## Problem

A gas stream carries dilute CHF₃ through the heated tail of a plasma, treated as a uniform cylindrical reaction zone.

| Quantity | Symbol | Value |
|---|---|---|
| Total gas flow, referred to $T_0$ and the tube pressure | $Q_0$ | 300 cm³/s |
| CHF₃ flow at the inlet, same reference state | $Q_{\mathrm{in}}$ | 3 cm³/s |
| Reference temperature | $T_0$ | 273.15 K |
| Gas temperature in the tube | $T$ | 1500 K |
| Tube radius | $R$ | 2 cm |
| Tube length | $L$ | 30 cm |
| First-order rate coefficient of CHF₃ loss (assumed) | $k$ | 40 s⁻¹ |

**Premises.** The gas is ideal. Temperature, pressure and $k$ are uniform in the tube, and the reaction leaves the total volume flow unchanged. The flow is steady with a fully developed parabolic profile. CHF₃ does not diffuse and is not formed again. All results below belong to this model.

**Conventions.** The survival $S$ is the CHF₃ flow at the outlet divided by that at the inlet. The destruction efficiency is $1-S$. The Damköhler number is $\mathrm{Da}=kL/u_{\mathrm m}$, with $u_{\mathrm m}$ the mean gas speed over the cross-section. The exponential integral of order 3 is

$$E_3(x)=\int_1^\infty \frac{e^{-xt}}{t^3}\,dt,\qquad x>0 .$$

**Tasks**

(a) Derive $S$ as a function of $\mathrm{Da}$.

(b) Calculate $\mathrm{Da}$, the destruction efficiency and the CHF₃ flow at the outlet.

(c) Compare the survival with that of plug flow at the same $\mathrm{Da}$.

(d) Find the share of the surviving CHF₃ that leaves through the core $r<R/2$.

(e) Find the tube length for a destruction efficiency of 99.9 % in parabolic flow and in plug flow, at unchanged $k$ and $u_{\mathrm m}$. To what value does the ratio of the two lengths tend as the permitted survival goes to zero?

## Solution

### (a) Survival in parabolic flow

The axial speed at radius $r$ is

$$u(r)=2u_{\mathrm m}\left(1-\frac{r^2}{R^2}\right).$$

Without diffusion, each streamline reacts on its own. The steady balance for the CHF₃ concentration $c$ along $z$ is

$$u(r)\frac{\partial c}{\partial z}=-kc
\quad\Rightarrow\quad
c(r,L)=c_0\,e^{-kL/u(r)} .$$

The outlet flow weights each concentration with the local speed:

$$S=\frac{1}{\pi R^2u_{\mathrm m}}\int_0^R u(r)\,e^{-kL/u(r)}\,2\pi r\,dr .$$

Set $s=1-r^2/R^2$. Then $u=2u_{\mathrm m}s$ and $2r\,dr/R^2=-ds$, so that

$$S=\int_0^1 2s\,e^{-\mathrm{Da}/(2s)}\,ds .$$

The substitution $t=1/s$, with $ds=-dt/t^2$, gives

$$\boxed{S=2\int_1^\infty\frac{e^{-\mathrm{Da}\,t/2}}{t^3}\,dt=2E_3\!\left(\frac{\mathrm{Da}}{2}\right)}$$

### (b) Numerical result

At equal pressure, the volume flow of an ideal gas scales with temperature:

$$Q=Q_0\frac{T}{T_0}.$$

Thus $Q$ = 300 cm³/s × 1500 K / 273.15 K = 1650 cm³/s.

The mean speed is $u_{\mathrm m}=Q/(\pi R^2)$. With a cross-section of 12.6 cm², it is 1650 cm³/s / 12.6 cm² = 131 cm/s.

The Damköhler number follows as

$\mathrm{Da}$ = 40 s⁻¹ × 30 cm / (131 cm/s) = 9.15.

The argument of the exponential integral is $\mathrm{Da}/2$ = 4.58, and $E_3(\mathrm{Da}/2)$ = 0.00142. Hence

- survival: $S$ = 0.00284;
- destruction efficiency: $1-S$ = 99.72 %;
- CHF₃ flow at the outlet: $SQ_{\mathrm{in}}$ = 0.00284 × 3 cm³/s = 0.00853 cm³/s, in the reference state.

### (c) Comparison with plug flow

In plug flow every streamline has the speed $u_{\mathrm m}$, so $S_{\mathrm p}=e^{-\mathrm{Da}}$ = 1.06 × 10⁻⁴. Parabolic flow lets through 26.9 times as much CHF₃.

The order of the two survivals follows from the integral over $s$. The weight $2s\,ds$ integrates to 1, and the weighted mean of the exponent $\mathrm{Da}/(2s)$ is

$$\int_0^1 2s\,\frac{\mathrm{Da}}{2s}\,ds=\mathrm{Da}.$$

The exponential function is strictly convex and the exponent varies with $s$, so Jensen's inequality gives $S>e^{-\mathrm{Da}}$ for $\mathrm{Da}>0$. Since $s\le1$, the integrand also gives $S<e^{-\mathrm{Da}/2}$. Together,

$$e^{-\mathrm{Da}}<S<e^{-\mathrm{Da}/2}.$$

The upper bound here is 0.0103, and the calculated $S$ lies between the bounds.

### (d) Survivors in the core

The core $r<R/2$ corresponds to $s>3/4$. For the outer region, put $s=as'$ with $a=3/4$:

$$\int_0^a2s\,e^{-\mathrm{Da}/(2s)}\,ds
=2a^2E_3\!\left(\frac{\mathrm{Da}}{2a}\right).$$

The share of the survivors in the core is therefore

$$f=1-\frac{a^2E_3\!\left(\mathrm{Da}/(2a)\right)}{E_3(\mathrm{Da}/2)} .$$

This gives $f$ = 90.0 %. The core carries $1-a^2=7/16$ of the gas flow, so its share of the survivors exceeds its share of the gas.

### (e) Required length and the limit of large Da

The permitted survival is $\varepsilon$ = 0.00100. Since $E_3$ decreases strictly with its argument, the equation

$$2E_3\!\left(\frac{\mathrm{Da}_{\mathrm t}}{2}\right)=\varepsilon$$

has one root, $\mathrm{Da}_{\mathrm t}$ = 11.0. For plug flow, $\mathrm{Da}_{\mathrm p}=-\ln\varepsilon$ = 6.91. With $L=\mathrm{Da}\,u_{\mathrm m}/k$, the lengths are

- parabolic flow: 11.0 × 131 cm/s / (40 s⁻¹) = 36.0 cm;
- plug flow: 6.91 × 131 cm/s / (40 s⁻¹) = 22.6 cm.

Their ratio is 1.59.

The survival falls more slowly with tube length in parabolic flow than in plug flow, so its curve meets the permitted survival $\varepsilon$ at a greater length. Both survivals are plotted on a logarithmic scale against $L$, with $k$ = 40 s⁻¹ and $u_{\mathrm m}$ = 131 cm/s held fixed; the horizontal line marks $\varepsilon$.

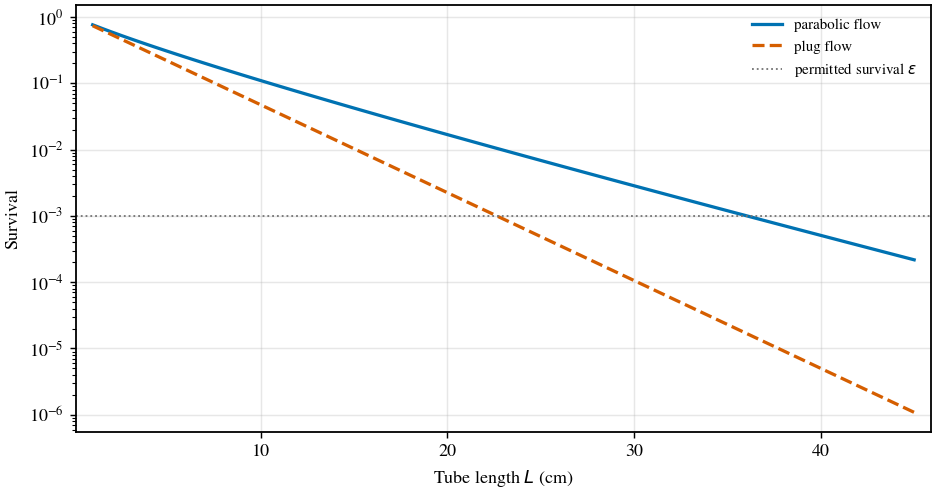

For the limit, write $x=\mathrm{Da}/2$ and $t=1+v/x$:

$$E_3(x)=\frac{e^{-x}}{x}\int_0^\infty\frac{e^{-v}}{(1+v/x)^3}\,dv .$$

The integrand is bounded by $e^{-v}$ and tends to $e^{-v}$ as $x\to\infty$. By dominated convergence the integral tends to 1, hence

$$S\sim\frac{4}{\mathrm{Da}}\,e^{-\mathrm{Da}/2}\qquad(\mathrm{Da}\to\infty).$$

Taking the logarithm,

$$\frac{-\ln S}{\mathrm{Da}}=\frac12+\frac{\ln(\mathrm{Da}/4)}{\mathrm{Da}}+o\!\left(\frac1{\mathrm{Da}}\right)\to\frac12 .$$

As $\varepsilon\to0$, $\mathrm{Da}_{\mathrm t}\to\infty$, and the length ratio $\mathrm{Da}_{\mathrm t}/(-\ln\varepsilon)$ tends to **2**.

At the $\mathrm{Da}$ of part (b), the asymptotic form gives 0.00450, which is 1.58 times the survival from $2E_3(\mathrm{Da}/2)$. The numerical answers therefore use the full formula.